\section*{Antimony under thermal oxide: comments on saturable interface trapping}

A silicon layer of thickness $d$ lies under thermal oxide and contains antimony. The total dose $Q$ counts the atoms dissolved in the layer and those trapped at the oxide interface. With $S$ trap sites per area, half filled at the dissolved concentration $K$, the trapped dose $G$ and the dissolved concentration $C$ obey
\begin{equation}
G=\frac{SC}{K+C},\qquad Q=G+Cd. \label{eq:balance}
\end{equation}
Eliminating $C$ gives the result under comment: $G$ is the smaller root of
\begin{equation}
G^2-(Q+S+Kd)\,G+QS=0. \label{eq:quad}
\end{equation}

\paragraph{The question.} The dose is 5 × 10¹³ cm$^{-2}$ and the model layer is 50 nm thick. Assumed parameters are $S$ = 4 × 10¹³ cm$^{-2}$ and $K$ = 10¹⁹ cm$^{-3}$ at 1250 K. In which direction, and by what factor, does the trapped dose respond to each of these changes, made one at a time from the same starting state?
\begin{itemize}
\item[(a)] The antimony dose is doubled.
\item[(b)] The density of interface sites is doubled.
\item[(c)] The oxide grows and its interface consumes 20 nm of the silicon, while all antimony stays on the silicon side or in the interface sites.
\item[(d)] The equilibrium temperature is raised to 1350 K. A trapped atom lies lower in energy than a dissolved one by an assumed $B$ = 1 eV.
\end{itemize}
Equilibrium is restored after each change, and every parameter not named keeps its value. The numerical answers belong to this model.

\paragraph{At ``$G=SC/(K+C)$''.} The premises are identical, independent sites that hold at most one atom each. Capture proceeds at the rate $r_cC(S-G)$ per area and release at $r_eG$. Setting the two equal gives the first part of \eqref{eq:balance} with $K=r_e/r_c$. For a temperature-independent $B$ and prefactor, $K\propto e^{-B/k_BT}$, so that
\begin{equation}
\frac{K(T')}{K(T)}=\exp\!\left[\frac{B}{k_B}\left(\frac1T-\frac1{T'}\right)\right]. \label{eq:KT}
\end{equation}

\paragraph{At ``thickness $d$''.} The second part of \eqref{eq:balance} takes the dissolved antimony as uniform, with no loss into the oxide or through the lower boundary. The algebra needs less: $C$ may be the concentration next to the interface, if the sites are in equilibrium with it and $d$ is defined by
\begin{equation}
d=\frac{1}{C(0)}\int_0^\infty C(x)\,dx .
\end{equation}
For $C(x)=C(0)e^{-x^2/L^2}$ this effective depth is $d=\sqrt{\pi}\,L/2$. The answers below use the uniform layer.

\paragraph{At ``the smaller root''.} Write $b=Kd$, the dissolved dose at which half the sites are filled, and $\Sigma=Q+S+b$. The left side of \eqref{eq:quad} equals $QS>0$ at $G=0$, $-bQ<0$ at $G=Q$, and $-bS<0$ at $G=S$. One root therefore lies between zero and the smaller of $Q$ and $S$, and the other lies above both. A trapped dose can exceed neither the atoms nor the sites, which selects
\begin{equation}
G=\frac{\Sigma-\Delta}{2}=\frac{2QS}{\Sigma+\Delta},\qquad
\Delta=\sqrt{\Sigma^2-4QS}. \label{eq:root}
\end{equation}
The second form avoids subtracting two nearly equal numbers when $QS$ is small compared with $\Sigma^2$.

For the starting state, $G$ = 1.61 × 10¹³ cm$^{-2}$. The fraction 0.323 of the dose is trapped, and the fraction 0.404 of the sites is filled.

\paragraph{At ``low dose'' and ``high dose''.} Equation \eqref{eq:quad} can be rearranged to $G(S+b)=QS-G(Q-G)$. Hence
\begin{equation}
G<\frac{QS}{S+b},\qquad
1-\frac{G(S+b)}{QS}=\frac GS\left(1-\frac GQ\right)<\frac{Q}{S+b}.
\end{equation}
Low dose thus means $Q\ll S+b$, and there $G$ tends to $QS/(S+b)$. At the other end, \eqref{eq:balance} gives
\begin{equation}
S-G=\frac{Sb}{b+Q-G}<\frac{Sb}{b+Q-S}\qquad(Q>S),
\end{equation}
so $G$ tends to $S$ when $Q-S\gg b$. In the starting state the low-dose formula would give 2.22 × 10¹³ cm$^{-2}$, and the high-dose formula 4 × 10¹³ cm$^{-2}$. Both lie above the root, so the responses are taken from the full equation.

\paragraph{The signs, by reasoning.} Hold $C$ at its old value, see whether the atoms add up to $Q$, and let $C$ correct the account. Both $G$ and $Cd$ increase with $C$, so the correction has a definite sign.

(a) The old $C$ accounts for half of the new dose. $C$ must rise, and $G$ rises with it.

(b) At the old $C$ the doubled sites would hold twice as many atoms, and the total would exceed $Q$. $C$ must fall. The dissolved dose $Cd$ then falls, so $G=Q-Cd$ rises.

(c) At the old $C$ the thinner layer holds too few atoms. $C$ must rise, and since $S$ and $K$ are unchanged, $G$ rises.

(d) By \eqref{eq:KT}, $K$ increases with temperature. At the old $C$ the sites would hold fewer atoms, and the total would fall short. $C$ must rise, the dissolved dose rises, and $G$ falls.

\paragraph{Doubling atoms against doubling sites.} Equation \eqref{eq:root} is symmetric in $Q$ and $S$. Changes (a) and (b) produce the same product $2QS$ but different sums $\Sigma$. At a fixed product, the second form in \eqref{eq:root} shows that the smaller sum gives the larger $G$. Here $S<Q$, so $Q+2S<2Q+S$, and doubling the sites traps more antimony than doubling the dose.

\paragraph{The sizes, by reasoning.} Differentiate \eqref{eq:quad} and use $\Sigma-2G=\Delta$:
\begin{equation}
\Delta\,dG=(S-G)\,dQ+(Q-G)\,dS-G\,db .
\end{equation}
Define response exponents $a_Q=\partial\ln G/\partial\ln Q$, and likewise $a_S$ and $a_b$. With $QS/G=\Sigma-G$ they become
\begin{equation}
a_Q=\frac{S+b-G}{\Delta},\qquad
a_S=\frac{Q+b-G}{\Delta},\qquad
a_b=-\frac{b}{\Delta}. \label{eq:exps}
\end{equation}
Since $\Delta=b+(Q-G)+(S-G)$, the first two lie between 0 and 1 and the third between $-1$ and 0. Doubling $Q$ or $S$ therefore less than doubles $G$. The three exponents add up to 1, as they must: multiplying $Q$, $S$ and $b$ by one factor multiplies $G$ by that factor.

The starting state has $a_Q$ = 0.686, $a_S$ = 0.779 and $a_b$ = −0.464. If a parameter is multiplied by $\lambda$, the first estimate of the response is $G'/G\approx\lambda^{a}$.

\paragraph{On which side the estimate errs.} Inserting \eqref{eq:root} into \eqref{eq:exps} gives $a_Q=\tfrac12+(S+b-Q)/(2\Delta)$, and differentiation yields
\begin{equation}
\frac{\partial a_Q}{\partial Q}=-\frac{b\Sigma}{\Delta^3}<0,\qquad
\frac{\partial a_b}{\partial b}=-\frac{(Q-S)^2+b(Q+S)}{\Delta^3}<0 .
\end{equation}
By symmetry, $\partial a_S/\partial S=-b\Sigma/\Delta^3$ is negative as well. Each exponent decreases as its own parameter grows, so $\ln G$ is a concave function of the logarithm of that parameter. A concave curve lies below its tangent on both sides of the point of contact:
\begin{equation}
\frac{G'}{G}<\lambda^{a}\qquad(\lambda\neq1). \label{eq:bound}
\end{equation}
The estimate is thus an upper bound for every change in the list. It overstates a rise of $G$ and understates a fall.

The factors are $\lambda=2$ for (a) and (b). For (c), $b$ is multiplied by $\lambda$ = 0.600, the ratio of the new thickness to the old. For (d), \eqref{eq:KT} multiplies $b$ by $\lambda$ = 1.99.

\paragraph{The sizes, by calculation.} Solving \eqref{eq:quad} anew for each change gives the following values. Primes mark the new state.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & bound $\lambda^a$ & $G'/G$ & $G'$ (cm$^{-2}$) & $G'/Q'$ & $C'/C$\\
\hline
(a) dose doubled & 1.61 & 1.49 & 2.41 × 10¹³ & 0.241 & 2.24\\
(b) sites doubled & 1.72 & 1.61 & 2.60 × 10¹³ & 0.519 & 0.710\\
(c) silicon consumed & 1.27 & 1.24 & 2.00 × 10¹³ & 0.400 & 1.48\\
(d) temperature raised & 0.727 & 0.695 & 1.12 × 10¹³ & 0.224 & 1.15\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning, every ratio $G'/G$ lies below its bound, and (b) exceeds (a).

How does the trapped dose respond when only one of $Q$, $S$ and $b=Kd$ is multiplied by a factor $\lambda$? The plot shows $G'/G$ for each choice, with the other two parameters held at their starting values among $Q$ = 5 × 10¹³ cm$^{-2}$, $S$ = 4 × 10¹³ cm$^{-2}$ and $b$ = 5.00 × 10¹³ cm$^{-2}$. The curves for $Q$ and $S$ rise, with that for $S$ the higher beyond $\lambda=1$, while the curve for $b$ falls and carries both (c), to the left of $\lambda=1$, and (d), to the right.

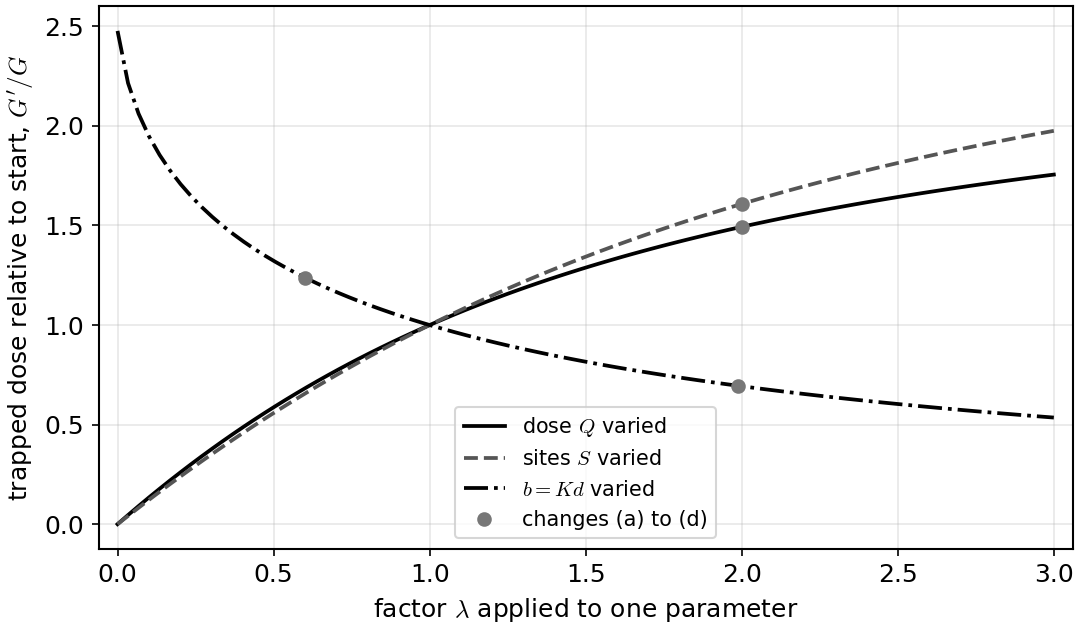

\paragraph{At ``dose loss''.} The trapped dose and the trapped fraction can respond in opposite directions. In (a) the trapped dose rises, but because $a_Q<1$ the fraction $G/Q$ falls from 0.323 to 0.241. The dissolved dose $Q-G$ therefore more than doubles, and at fixed $d$ so does $C$.

In (c) the dissolved dose falls while the dissolved concentration rises. The remaining atoms share a layer whose thickness has shrunk by a larger factor than their number. It is the concentration that sets the filling of the sites, so the advancing interface increases the dose loss although no new sites have appeared.

\paragraph{A change without response.} Let $d$ be doubled and $K$ halved together. Taken separately, doubling $d$ lowers $G$ and halving $K$ raises it, since $a_b<0$. Together they cancel, because \eqref{eq:quad} contains $K$ and $d$ through the product $b=Kd$ alone. The trapped dose stays at 1.61 × 10¹³ cm$^{-2}$, while $C=(Q-G)/d$ drops to half. A measurement of $G$ at known $Q$ and $S$ therefore determines $Kd$; separating $K$ from $d$ requires a further datum, such as $C$.